Dear colleague,

The exchange energy of a density follows from its exchange potential by one integral, the Levy–Perdew virial relation. For an exponential density in Dirac's local approximation, the dependence of this energy on electron number, size and integration radius can be given to you in closed form.

## Dimensions

Take nonrelativistic electrons of mass $m$ and charge $-q$ in a uniform medium of relative permittivity $\varepsilon_r$. From $\hbar$, $m$ and the coupling $\kappa=q^2/(4\pi\varepsilon_0\varepsilon_r)$ we form the length and the energy

$$\ell=\frac{\hbar^2}{m\kappa},\qquad E_\ell=\frac{\kappa}{\ell},$$

which are my units. For $N$ electrons in a cloud of fixed shape and size $a$, a kinetic energy is proportional to $\hbar^2/(ma^2)$ and a Coulomb energy to $\kappa/a$. If integrals are cut off at a radius $R$, the dimensionless parameters are $N$, $a/\ell$ and $R/a$.

## The virial relations

Let $T_s[n]$ be the least kinetic energy of a Slater determinant with density $n$, and suppose the minimiser is unique up to a phase. Let $E_x[n]$ be its Fock exchange energy and $U[n]$ the Hartree energy. The scaled density $n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r)$, with $\gamma>0$, has the same $N$.

Replacing each orbital $\phi(\mathbf r)$ by $\gamma^{3/2}\phi(\gamma\mathbf r)$ maps the determinants of $n$ one to one onto those of $n_\gamma$. It multiplies kinetic energies by $\gamma^2$, so minimiser goes to minimiser, and it multiplies Coulomb integrals by $\gamma$. Hence

$$T_s[n_\gamma]=\gamma^2T_s[n],\qquad U[n_\gamma]=\gamma U[n],\qquad E_x[n_\gamma]=\gamma E_x[n].$$

Assume that these functionals are differentiable at $n$, with $v_x=\delta E_x/\delta n$ and $v_H=\delta U/\delta n$. At $\gamma=1$,

$$\frac{\partial n_\gamma}{\partial\gamma}=3n+\mathbf r\cdot\nabla n=\nabla\cdot(\mathbf r\,n).$$

Assume also that $r^3n$, and its product with each potential, vanish at the origin and at infinity. The chain rule and an integration by parts then give the Levy–Perdew relation,

$$\boxed{E_x=\int v_x\,(3n+\mathbf r\cdot\nabla n)\,d^3r=-\int n\,\mathbf r\cdot\nabla v_x\,d^3r.}$$

I call the first integral the density form and the second the force form. A constant added to $v_x$ changes neither.

If $n$ is the noninteracting ground-state density of a potential $v_s$, then $\delta T_s/\delta n=\mu-v_s$ with constant $\mu$. The same steps give

$$U=-\int n\,\mathbf r\cdot\nabla v_H\,d^3r,\qquad 2T_s=\int n\,\mathbf r\cdot\nabla v_s\,d^3r.$$

## Dirac exchange on an exponential density

A local functional $\int n^p\,d^3r$ scales as $\gamma^{3p-3}$, so the exchange law requires $p=4/3$. From here on $E_x$ denotes Dirac's functional for equal spin populations, which scales in this way and therefore obeys the boxed relation:

$$E_x=\int w\,d^3r,\qquad w=\tfrac34\,n\,v_x,\qquad v_x=-\left(\frac{3n}{\pi}\right)^{1/3}.$$

For $n=N\,e^{-2r/a}/(\pi a^3)$,

$$v_x=-v_0\,e^{-2r/(3a)},\qquad v_0=\frac1a\left(\frac{3N}{\pi^2}\right)^{1/3},\qquad E_x=-\frac{81}{256}\,Nv_0 .$$

With $y=8r/(3a)$, a spherical shell holds the fraction $\tfrac12y^2e^{-y}dy$ of $E_x$. The two virial integrands are

$$-n\,\mathbf r\cdot\nabla v_x=\frac y3\,w,\qquad v_x\,(3n+\mathbf r\cdot\nabla n)=(4-y)\,w.$$

The mean of $y$ over the shells is 3, so both integrate to $E_x$.

Poisson's equation gives the Hartree potential, and either $\tfrac12\int nv_H\,d^3r$ or its virial integral gives the energy:

$$v_H=N\left[\frac1r-\left(\frac1r+\frac1a\right)e^{-2r/a}\right],\qquad U=\frac{5N^2}{16a}.$$

## Few and many electrons

Treat $N$ as a continuous normalisation. The size cancels from the ratio of the two Coulomb energies:

$$\frac{|E_x|}{U}=\left(\frac{N_c}{N}\right)^{2/3},\qquad N_c=\left(\frac{81}{80}\right)^{3/2}\frac{\sqrt3}{\pi}.$$

Their sum can thus be written in two ways,

$$U+E_x=E_x\left[1-(N/N_c)^{2/3}\right]=U\left[1-(N_c/N)^{2/3}\right].$$

The first displays the leading term and its correction for $N\ll N_c$, the second for $N\gg N_c$. The crossover is at $N_c$ = 0.562, so Hartree repulsion is the larger term for every $N\ge1$. At $N=2$ the ratio $|E_x|/U$ is 0.429.

## Small and large clouds

Now put two electrons of opposite spin in the orbital $e^{-r/a}/\sqrt{\pi a^3}$. It is the ground state of $v_s=-1/(ar)$ and gives $T_s=1/a^2$. The kinetic virial integral is $\int n/(ar)\,d^3r=2/a^2$, as required. The exchange energy is

$$E_x=-\frac Ka,\qquad K=\frac{81}{128}\left(\frac{6}{\pi^2}\right)^{1/3},$$

with $K$ = 0.536. Setting $a_x=1/K$,

$$T_s+E_x=T_s\left(1-\frac a{a_x}\right)=E_x\left(1-\frac{a_x}a\right).$$

Kinetic energy dominates a small cloud, with relative correction $-a/a_x$. Exchange dominates this sum in a large one, with relative correction $-a_x/a$. They balance at $a_x$ = 1.87 in units of $\ell$.

To fix $a$, add a point charge $+Zq$ at the origin, whose attraction contributes $-2Z/a$. Within the exponential family the total energy is

$$E(a)=\frac1{a^2}-\frac{2(Z-\sigma)}{a},\qquad \sigma=\frac58-\frac K2,$$

with $\sigma$ = 0.357. For $Z>\sigma$ its minimum lies at $a=1/(Z-\sigma)$, where $T_s=(Z-\sigma)^2$ and $E_x=-K(Z-\sigma)$. For large $Z$ the geometric series gives

$$\frac{|E_x|}{T_s}=\frac{K}{Z-\sigma}=\frac KZ\left[1+\frac\sigma Z+O(Z^{-2})\right].$$

As $Z$ falls towards $\sigma$, the size diverges, $E_x$ vanishes linearly and $T_s$ quadratically. For $Z\le\sigma$ the family has no minimum at finite $a$. The crossover $a=a_x$ falls at $Z_x=\sigma+K$ = 0.893.

## Small and large integration radius

Suppose you know the density out to a radius $R$ and stop the integrals there. Put $Y=8R/(3a)$, and let $f_0$, $f_1$ and $f_2$ be the fractions of $E_x$ returned by the direct integral of $w$, the force form and the density form. Integrating the shell weight times $1$, $y/3$ and $4-y$ gives, for any $N$,

$$f_0=1-e^{-Y}\left(1+Y+\tfrac12Y^2\right),$$

$$f_1=f_0-\tfrac16Y^3e^{-Y},\qquad f_2=f_0+\tfrac12Y^3e^{-Y}.$$

Your two virial integrals will differ by the surface term of the integration by parts,

$$(f_2-f_1)E_x=4\pi R^3n(R)\,v_x(R)=\tfrac23Y^3e^{-Y}E_x .$$

For small $Y$, expand $e^{-y}$ under the integrals. For large $Y$, factor out the highest power in the closed forms.

| Form | $Y\ll1$ | $Y\gg1$ |
|---|---|---|
| Direct, $f_0$ | $\frac16Y^3\left(1-\frac34Y+\dots\right)$ | $1-\frac12Y^2e^{-Y}\left(1+\frac2Y+\dots\right)$ |
| Force, $f_1$ | $\frac1{24}Y^4\left(1-\frac45Y+\dots\right)$ | $1-\frac16Y^3e^{-Y}\left(1+\frac3Y+\dots\right)$ |
| Density, $f_2$ | $\frac23Y^3\left(1-\frac{15}{16}Y+\dots\right)$ | $1+\frac12Y^3e^{-Y}\left(1-\frac1Y+\dots\right)$ |

The fractions $f_0$ and $f_1$ rise monotonically. They cross over from power-law growth to saturation at their inflection points, $Y=2$ and $Y=3$, that is, at $R=3a/4$ and $R=9a/8$.

The density form overshoots, because its integrand changes sign at $y=4$. It peaks at $R=3a/2$ with $f_2=1+19e^{-4}$ = 1.35 and then approaches 1 from above. On the way up it passes through 1 where $Y^3=Y^2+2Y+2$, at $Y$ = 2.27. There the omitted shells cancel one another, while the force form has collected just 19.4% of $E_x$.

Compared with the direct integral, the force form returns less of $E_x$ at every finite radius and the density form more, as you can see from the three fractions plotted against $Y$, which are the same for any $N$ and $a$. The gap between $f_2$ and $f_1$ is the surface term in units of $E_x$. It is still wide where $f_2$ crosses 1, at $Y$ = 2.27, and closes only in the tail of the density.

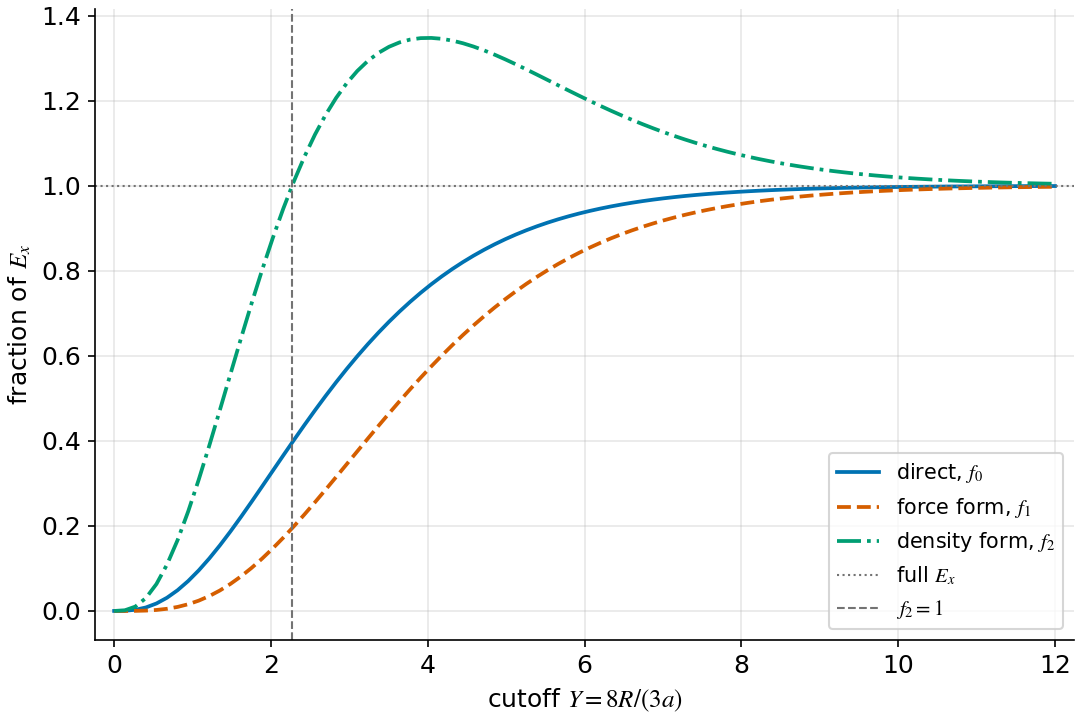

## Numbers for a model donor

Take a double donor, with $Z$ = 2 and $N=2$, in a model semiconductor with one isotropic parabolic band. I assume an effective mass of 0.3 free-electron masses and $\varepsilon_r$ = 12, so the following values belong to this model. The units are $\ell$ = 2.12 nm and $E_\ell$ = 56.7 meV.

| Quantity | Value |
|---|---|
| Size $a$ at the minimum | 1.29 nm |
| Crossover size $a_x$ | 3.95 nm |
| Central exchange potential $-v_0$ | −78.9 meV |
| $E_x$, direct or from either virial form | −49.9 meV |
| $U$ | 116 meV |
| $T_s$ | 153 meV |

Since $Z>Z_x$, this donor lies on the kinetic side of the crossover, with $|E_x|/T_s$ = 0.326. If you change the medium at fixed $Z$, these lengths scale as $\varepsilon_r/m$, the energies as $m/\varepsilon_r^2$, and their dimensionless ratios stay fixed.

For the truncated integral to come within 1.0% of $E_x$ and stay there, you need $R$ of at least 4.06 nm with the direct integral, 4.85 nm with the force form and 5.31 nm with the density form. At this tolerance both virial forms need more of the tail than the direct integral, and the density form needs the most, out to 4.12 times $a$.

With best wishes